# The optimum for an intermediate in a stepwise dissociation chain

An intermediate in a dissociation chain is made by one electron collision and destroyed by another. In a stirred reactor where every step has the same frequency $K$ and the gas stays for a mean time $\tau$, the fraction of the feed that leaves as the $j$-th product is

$$Y_j=\frac{x^j}{(1+x)^{j+1}},\qquad x=K\tau ,$$

provided that this product can dissociate further. The yield is greatest at $x=j$. For $\mathrm{CF_2}$, the second product of $\mathrm{CF_4}$, the optimum lies at $x=2$ and the yield there is $4/27$. The sections below derive these statements from particle balances and turn the optimum into settings of pumping speed and electron density.

## 1. Premises and conventions

Label the members of the chain $A_0, A_1,\dots,A_m$. The index counts the dissociation steps that a molecule has undergone, so $A_0$ is the feed gas and $A_m$ is the end of the chain. The members with $1\le j\le m-1$ are the intermediates. The model chain for $\mathrm{CF_4}$ removes one fluorine atom at a time:

$$\mathrm{CF_4}\rightarrow\mathrm{CF_3}\rightarrow\mathrm{CF_2}\rightarrow\mathrm{CF}\rightarrow\mathrm{C}.$$

Here $m=4$, and $\mathrm{CF_2}$ has $j=2$. The model rests on six premises.

1. **Stirred volume.** The gas fills a volume $V$ at a uniform temperature $T$. Each number density $n_j$ is uniform, and the gas that leaves has the composition of the gas inside.
2. **Pure, steady feed.** The feed consists of $A_0$ and enters at a constant rate of $Q$ molecules per unit time.
3. **Single irreversible steps.** An electron collision turns $A_j$ into $A_{j+1}$ and releases one fluorine atom. No step is skipped or reversed, and $A_m$ does not dissociate.
4. **Equal frequencies.** Every step has the same rate coefficient $k$. With electron density $n_e$, each molecule that can dissociate does so with the frequency $K=kn_e$. Both $k$ and $n_e$ are prescribed and uniform.
5. **Removal by the pump.** Every neutral species is pumped with the same volumetric speed $S$, measured at the chamber. The neutral balances contain no wall reaction, recombination, ionisation or attachment.
6. **Ideal gas.** The pressure is $p=Nk_BT$, where $N$ is the sum of all neutral densities and $k_B$ is the Boltzmann constant.

The chamber holds $n_jV$ molecules of species $j$, and the pump removes $Sn_j$ of them per unit time. The ratio of the two is the **residence time**,

$$\tau=\frac{V}{S}, \tag{1}$$

which is the same for every species. This time is defined by the outflow. Dissociation adds particles, so the volume flow that leaves differs from the volume flow that the feed alone would make at the chamber pressure. Section 7 works out that difference.

The **yield** of species $j$ is the number of its molecules that leave per feed molecule that enters:

$$Y_j=\frac{Sn_j}{Q}=\frac{n_jV}{Q\tau}. \tag{2}$$

The product $x=K\tau$ compares the dissociation frequency with the pumping frequency $1/\tau$. It is a pure number, and we take it to be positive.

## 2. The particle balances

Each density changes at a rate equal to its gains minus its losses per unit volume. The feed gas is supplied at the rate $Q/V$, dissociated at the rate $Kn_0$ and pumped at the rate $n_0/\tau$:

$$\frac{dn_0}{dt}=\frac{Q}{V}-Kn_0-\frac{n_0}{\tau}. \tag{3}$$

An intermediate has no feed. It is made from its predecessor and lost by the same two routes:

$$\frac{dn_j}{dt}=Kn_{j-1}-Kn_j-\frac{n_j}{\tau},\qquad 1\le j\le m-1. \tag{4}$$

The end member is made in the same way, but it has no dissociation loss:

$$\frac{dn_m}{dt}=Kn_{m-1}-\frac{n_m}{\tau}. \tag{5}$$

For constant $K$ and $\tau$ these equations are linear. Each involves one density and that of its predecessor, so the coefficient matrix is triangular and its eigenvalues are its diagonal entries. These are $-(K+1/\tau)$, which occurs $m$ times, and $-1/\tau$, which occurs once. All are negative. The system therefore has a single steady state, and any initial composition relaxes to it. From here on, the densities are those of the steady state.

## 3. Solving the chain

Set the time derivative in Eq. (3) to zero and multiply by $\tau$. This gives $(1+x)n_0=Q\tau/V$, and by the definition (2),

$$Y_0=\frac{1}{1+x}. \tag{6}$$

The same operation on Eq. (4) gives $(1+x)n_j=xn_{j-1}$. All yields share the factor $V/(Q\tau)$, so

$$Y_j=q\,Y_{j-1},\qquad q\equiv\frac{x}{1+x}. \tag{7}$$

The number $q$ lies between 0 and 1 and rises steadily with $x$. Since $q=1-Y_0$, it is the fraction of the feed that is converted. Applying Eq. (7) $j$ times, starting from Eq. (6), gives

$$\boxed{\,Y_j=q^j(1-q)=\frac{x^j}{(1+x)^{j+1}}\,},\qquad 0\le j\le m-1. \tag{8}$$

The factors have a direct meaning. A molecule faces two competing events with frequencies $K$ and $1/\tau$. The probability that dissociation comes first is $K/(K+1/\tau)=q$, and the probability that pumping comes first is $1-q$. To leave as $A_j$, a molecule must be dissociated $j$ times in succession and then be pumped before the next dissociation. That sequence has the probability $q^j(1-q)$.

For the end member, Eq. (5) gives $n_m=xn_{m-1}$. Because $x(1-q)=q$,

$$Y_m=x\,q^{m-1}(1-q)=q^m. \tag{9}$$

The factor $1-q$ is absent because a molecule that reaches the end of the chain has no exit other than the pump. The yield $Y_m$ rises steadily with $x$ and has no peak. This is why Eq. (8) is restricted to species that can dissociate further.

The yields add up as carbon conservation requires. The sum telescopes:

$$\sum_{j=0}^{m-1}\left(q^j-q^{j+1}\right)+q^m=(1-q^m)+q^m=1 .$$

## 4. The optimum

### Position

For an intermediate, Eq. (8) behaves as $x^j$ when $x\to0$, because the gas is pumped before it has taken $j$ steps. It behaves as $1/x$ when $x\to\infty$, because the product is broken up before it can leave. The yield vanishes in both limits and is positive between them.

Differentiate Eq. (8) with the product rule:

$$\frac{dY_j}{dx}=\frac{jx^{j-1}}{(1+x)^{j+1}}-\frac{(j+1)x^j}{(1+x)^{j+2}}.$$

Over the common denominator $(1+x)^{j+2}$, the numerator is $x^{j-1}[\,j(1+x)-(j+1)x\,]$. The terms $jx$ cancel, which leaves

$$\frac{dY_j}{dx}=\frac{x^{j-1}\,(j-x)}{(1+x)^{j+2}}. \tag{10}$$

Every factor except $j-x$ is positive. The yield therefore rises for $x<j$ and falls for $x>j$, and its global maximum lies at

$$\boxed{\,x_{\mathrm{opt}}=K\tau=j\,}. \tag{11}$$

A molecule waits a mean time $1/K$ for each step. Equation (11) thus says that the residence time should equal $j/K$, the mean time needed for $j$ steps.

### Height

Inserting $x=j$ into Eq. (8) gives

$$Y_j^{\max}=\frac{j^j}{(j+1)^{j+1}}. \tag{12}$$

The feed conversion at this point is $q=j/(j+1)$. For the three intermediates of the model chain the results are:

| Species | $j$ | Optimum $x$ | Feed conversion | Peak yield |
|---|---|---|---|---|
| $\mathrm{CF_3}$ | 1 | 1 | 1/2 | 0.250 |
| $\mathrm{CF_2}$ | 2 | 2 | 2/3 | 0.148 |
| $\mathrm{CF}$ | 3 | 3 | 3/4 | 0.105 |

The peak yield contains neither $K$ nor $\tau$. A larger rate coefficient lets the optimum be reached with fewer electrons or a shorter residence time, but it does not lift the $\mathrm{CF_2}$ yield above $4/27$.

Equation (7) has a further consequence. Since $q<1$, each intermediate is less abundant than its predecessor at every $x$. At its own optimum, $\mathrm{CF_2}$ has $2/3$ of the density of $\mathrm{CF_3}$ and $4/9$ of the density of the remaining $\mathrm{CF_4}$.

How do the yields of the three intermediates compare away from their optima? The plot shows Eq. (8) for $\mathrm{CF_3}$, $\mathrm{CF_2}$ and $\mathrm{CF}$ against $x=K\tau$ on a logarithmic axis, with the same $K$ for every step. Each curve lies below that of its predecessor and has a broad peak at $x=j$; the marked lines cross at the $\mathrm{CF_2}$ optimum, where $x=2$ and the yield is 0.148.

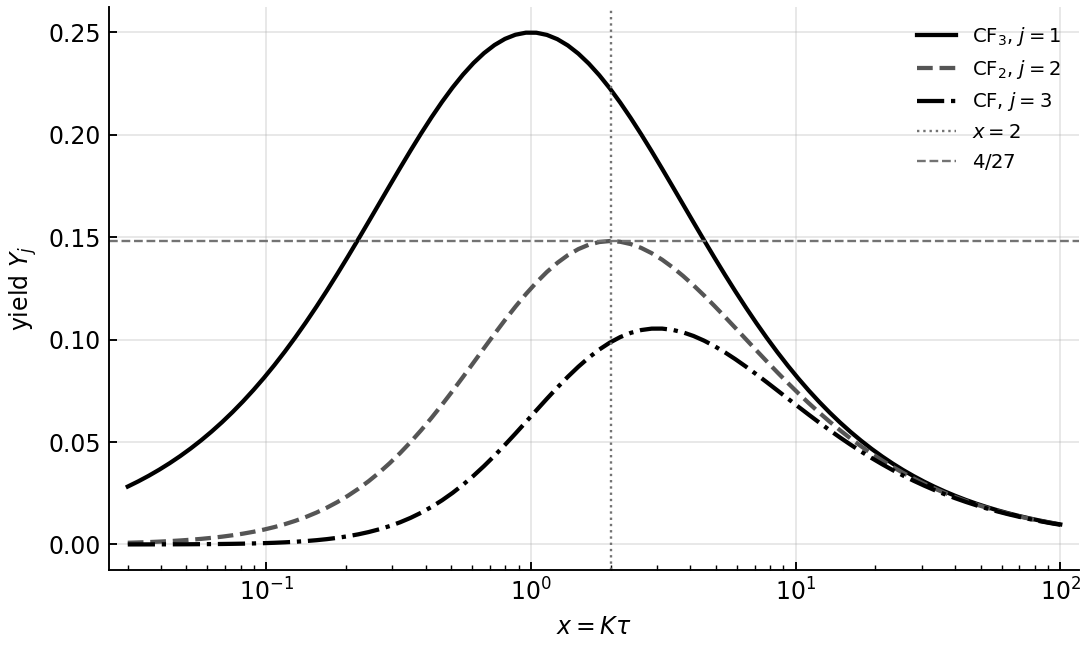

### Width

To find where the $\mathrm{CF_2}$ yield falls to half its peak, set $x^2/(1+x)^3=2/27$. Clearing the denominators gives a cubic that factorises:

$$2(1+x)^3-27x^2=(2x-1)(x^2-10x-2)=0 .$$

Its positive roots are $x=1/2$ and $x=5+3\sqrt3$. The yield stays above half its peak over a range of $x$ that spans a factor of 20.4. Closer to the optimum, Eq. (8) shows that halving $x$ from 2 to 1 retains a fraction 0.844 of the peak yield, and doubling it from 2 to 4 retains 0.864.

## 5. The same yield from the spread of residence times

A second derivation shows what limits the height of the peak. Follow one carbon atom from the moment it enters, and call the time since entry its age $t$. By premises 1 and 5 it is removed with the constant frequency $1/\tau$, whatever molecule it belongs to. The probability that it is still inside at age $t$ is $e^{-t/\tau}$, so the ages at exit have the distribution

$$E(t)=\frac{1}{\tau}\,e^{-t/\tau}. \tag{13}$$

Let $P_j(t)$ be the probability that a molecule which has stayed for a time $t$ has taken $j$ steps. Premises 3 and 4 give $dP_0/dt=-KP_0$ and, for the intermediates, $dP_j/dt=K(P_{j-1}-P_j)$. At entry $P_0=1$ and all other $P_j$ vanish. The solution is the Poisson form

$$P_j(t)=\frac{(Kt)^j}{j!}\,e^{-Kt},\qquad 0\le j\le m-1. \tag{14}$$

To verify it, differentiate: the power of $t$ gives $KP_{j-1}$ and the exponential gives $-KP_j$.

Removal does not depend on the chemical state, so the yield is the average of $P_j$ over the exit ages. With the integral $\int_0^\infty t^je^{-bt}\,dt=j!/b^{j+1}$ for $b>0$,

$$Y_j=\int_0^\infty E(t)P_j(t)\,dt=\frac{K^j}{\tau\,(K+1/\tau)^{j+1}}=\frac{x^j}{(1+x)^{j+1}},$$

in agreement with Eq. (8).

The derivative of Eq. (14) is $dP_j/dt=(j/t-K)P_j$, so $P_j$ peaks at the age $t=j/K$. For $\mathrm{CF_2}$ its peak value is $2e^{-2}$, or 0.271. The stirred reactor averages this best age with younger gas that has not yet reached $\mathrm{CF_2}$ and older gas that has passed beyond it. The averaging lowers the best attainable yield from 0.271 to 0.148.

## 6. What the premise of equal frequencies contributes

For this section, relax premise 4 and let $A_i$ dissociate with its own frequency $K_i$. Write $x_i=K_i\tau$. The steady balances become $(1+x_0)Y_0=1$ and $(1+x_i)Y_i=x_{i-1}Y_{i-1}$. Repeated substitution gives, for an intermediate,

$$Y_j=\frac{1}{1+x_j}\prod_{i=0}^{j-1}\frac{x_i}{1+x_i}. \tag{15}$$

Now vary $\tau$ at fixed $K_i$ and take the logarithmic derivative. Each factor in the product contributes $1/(1+x_i)$. The factor in front contributes $-x_j/(1+x_j)$, which equals $1/(1+x_j)-1$. Hence

$$\frac{d\ln Y_j}{d\ln\tau}=\sum_{i=0}^{j}\frac{1}{1+K_i\tau}-1. \tag{16}$$

As $\tau$ grows from zero, the sum falls steadily from $j+1$ towards 0. It passes through 1 once, so the yield still has a single maximum. With equal frequencies the condition reads $(j+1)/(1+x)=1$, which is Eq. (11).

Let $K_{\min}$ and $K_{\max}$ be the smallest and largest of $K_0,\dots,K_j$. The sum in Eq. (16) lies between $(j+1)/(1+K_{\max}\tau)$ and $(j+1)/(1+K_{\min}\tau)$. Setting the sum to 1 therefore brackets the optimum:

$$\frac{j}{K_{\max}}\le\tau_{\mathrm{opt}}\le\frac{j}{K_{\min}}. \tag{17}$$

Frequencies beyond $K_j$ do not appear in Eq. (15). The $\mathrm{CF_2}$ optimum at $x=2$ thus holds as soon as $\mathrm{CF_4}$, $\mathrm{CF_3}$ and $\mathrm{CF_2}$ dissociate with the same frequency, whatever the frequency for $\mathrm{CF}$. The remaining sections return to premise 4, with all four frequencies equal.

## 7. The residence time at a controlled pressure

If the reactor is set by feed rate and pressure, the pumping speed is an unknown, and so is $\tau$. Finding it requires the total number of particles, including the released fluorine.

Each dissociation of one of the first four species releases one atom, and the pump removes the atoms. The steady balance for the fluorine density $n_{\mathrm F}$ is

$$K(n_0+n_1+n_2+n_3)=\frac{n_{\mathrm F}}{\tau}.$$

Define $Y_{\mathrm F}=Sn_{\mathrm F}/Q$, the number of free fluorine atoms per feed molecule. The first four yields sum to $1-q^4$, and $x=q/(1-q)$, so

$$Y_{\mathrm F}=x(1-q^4)=q+q^2+q^3+q^4. \tag{18}$$

Each feed molecule also gives one carbon-bearing particle. The number of particles that leave per feed molecule is therefore

$$M=1+Y_{\mathrm F}=1+q+q^2+q^3+q^4=\frac{1-q^5}{1-q}. \tag{19}$$

This multiplication factor rises from 1 for undissociated gas towards 5 for complete dissociation. The total outflow is $SN=MQ$. With Eq. (1) and premise 6,

$$\tau=\frac{\tau_0}{M},\qquad \tau_0\equiv\frac{NV}{Q}=\frac{pV}{k_BTQ}. \tag{20}$$

The **nominal residence time** $\tau_0$ follows from the pressure, temperature, volume and feed rate. It is the residence time that the gas would have without dissociation. With dissociation, the pump must remove $M$ times as many particles to hold the same pressure, and the residence time is shorter by that factor.

Multiplying Eq. (20) by $K$ gives

$$K\tau_0=x\,M. \tag{21}$$

The right side rises steadily from zero without bound as $x$ grows, so each value of $K\tau_0$ corresponds to one value of $x$. Equation (8) holds unchanged, and the $\mathrm{CF_2}$ yield still peaks at $x=2$, where $q=2/3$. In terms of the nominal time, the optimum is

$$(K\tau_0)_{\mathrm{opt}}=2M=6\left[1-\left(\tfrac23\right)^5\right], \tag{22}$$

which equals 5.21. Using $\tau_0$ in place of $\tau$ in Eq. (11) would underestimate the required dissociation frequency by the factor $M$, here 2.60.

## 8. Yield and density

At a fixed feed rate the outflow $QY_2$ of $\mathrm{CF_2}$ peaks together with the yield. The density in the chamber is $n_2=QY_2/S$, and its behaviour depends on what is held fixed while $x$ changes.

**Fixed feed and pumping speed, with $K$ varied.** The factor $Q/S$ is constant. The density is proportional to the yield and peaks at $x=2$.

**Fixed feed and $K$, with the pumping speed varied.** Now $1/S=\tau/V=x/(KV)$, so

$$n_2=\frac{Q}{KV}\,xY_2=\frac{Q}{KV}\,q^3. \tag{23}$$

Throttling the pump raises this density steadily towards $Q/(KV)$. It has no peak, although the yield falls beyond $x=2$.

**Fixed pressure and temperature.** Here $N$ is constant and $Q/S=N/M$, so

$$\frac{n_2}{N}=\frac{Y_2}{M}=\frac{q^2(1-q)}{M}. \tag{24}$$

Since $q$ rises steadily with $x$, we may maximise over $q$. Writing $M'=dM/dq$, the quotient rule gives

$$\frac{d}{dq}\left(\frac{n_2}{N}\right)=\frac{q\,G(q)}{M^2},\qquad G(q)=(2-3q)M-q(1-q)M'.$$

The two products in $G$ expand to

$$(2-3q)M=2-q-q^2-q^3-q^4-3q^5,$$

$$q(1-q)M'=q+q^2+q^3+q^4-4q^5 .$$

Their difference gives the condition for the density maximum:

$$G(q)=2-2\left(q+q^2+q^3+q^4\right)+q^5=0. \tag{25}$$

The end values are $G(0)=2$ and $G(1)=-5$. The slope $-2-4q-6q^2-8q^3+5q^4$ is negative throughout this interval, because $5q^4\le8q^3$ there. Equation (25) therefore has one root between 0 and 1, at which the density stops rising and starts to fall. The root is $q$ = 0.525, which corresponds to $x$ = 1.10.

At fixed pressure the density thus peaks at a smaller $x$ than the yield does. The cause is dilution by fluorine: at $x=2$ the numerator $Y_2$ of Eq. (24) is stationary while the denominator $M$ is still growing, so their ratio is already falling.

The yield formula (8) and the optimum (11) hold in the steady state under premises 1 to 5, for any intermediate of a chain of any length. Equations (18) to (25) are written for the four-step chain of $\mathrm{CF_4}$, and their link to the pressure uses premise 6.

## 9. Numerical illustration: CF₂ from CF₄

Take a model reactor of volume 0.02 m³ with a gas temperature of 400 K and a pressure held at 2 Pa. The feed is 50 sccm of $\mathrm{CF_4}$, where one sccm is one cubic centimetre of ideal gas per minute at 273.15 K and 1 atm. All four steps have an assumed rate coefficient of 2 × 10⁻¹⁶ m³/s, which is held constant as the electron density changes. The results below belong to this model with its assumed coefficient. We seek the electron density and pumping speed that give the greatest $\mathrm{CF_2}$ yield.

**Step 1: nominal residence time.** The ideal gas law converts the feed to $Q$ = 2.24 × 10¹⁹ molecules per second and the pressure to $N$ = 3.62 × 10²⁰ m⁻³. Equation (20) gives $\tau_0$ = 0.323 s.

**Step 2: residence time at the optimum.** At $x=2$, Eq. (19) gives $M$ = 2.60. The residence time is then $\tau$ = 0.124 s, and by Eq. (1) the pumping speed must be $S$ = 0.161 m³/s.

**Step 3: electron density.** Equation (11) requires $K=2/\tau$, or 16.1 s⁻¹. The electron density is $n_e=K/k$, or 8.05 × 10¹⁶ m⁻³.

**Step 4: composition.** Equations (8), (9) and (18) give the yields, and multiplying each by $Q/S$ gives the density.

| Species | Particles out per feed molecule | Density (m⁻³) |
|---|---|---|
| $\mathrm{CF_4}$ | 0.333 | 4.63 × 10¹⁹ |
| $\mathrm{CF_3}$ | 0.222 | 3.09 × 10¹⁹ |
| $\mathrm{CF_2}$ | 0.148 | 2.06 × 10¹⁹ |
| $\mathrm{CF}$ | 0.0988 | 1.37 × 10¹⁹ |
| $\mathrm{C}$ | 0.198 | 2.75 × 10¹⁹ |
| $\mathrm{F}$ | 1.60 | 2.23 × 10²⁰ |
| Total | 2.60 | 3.62 × 10²⁰ |

**Step 5: neighbouring settings.** The next table compares four electron densities at the same feed and pressure. Setting A puts the nominal product $K\tau_0$ equal to 2, with $x$ found from Eq. (21). Setting B is the density maximum of Eq. (25). Setting C is the yield maximum, and setting D has twice the optimum $x$.

| Setting | $x$ | $n_e$ (m⁻³) | $\tau$ (s) | $Y_2$ | $n_2$ (m⁻³) |
|---|---|---|---|---|---|
| A | 1.02 | 3.09 × 10¹⁶ | 0.165 | 0.126 | 2.34 × 10¹⁹ |
| B | 1.10 | 3.44 × 10¹⁶ | 0.160 | 0.131 | 2.35 × 10¹⁹ |
| C | 2 | 8.05 × 10¹⁶ | 0.124 | 0.148 | 2.06 × 10¹⁹ |
| D | 4 | 2.08 × 10¹⁷ | 0.0962 | 0.128 | 1.38 × 10¹⁹ |

Setting A falls short of the optimum and reaches a fraction 0.853 of the peak yield. Setting B has a $\mathrm{CF_2}$ density higher than that of C by a factor of 1.14, with a lower yield. Setting D takes 2.58 times the electron density of C and lowers both the yield and the density of $\mathrm{CF_2}$. The greatest $\mathrm{CF_2}$ outflow that the model reactor can deliver from this feed is that of setting C, where $K\tau=2$: it is $4Q/27$, or 3.32 × 10¹⁸ molecules per second.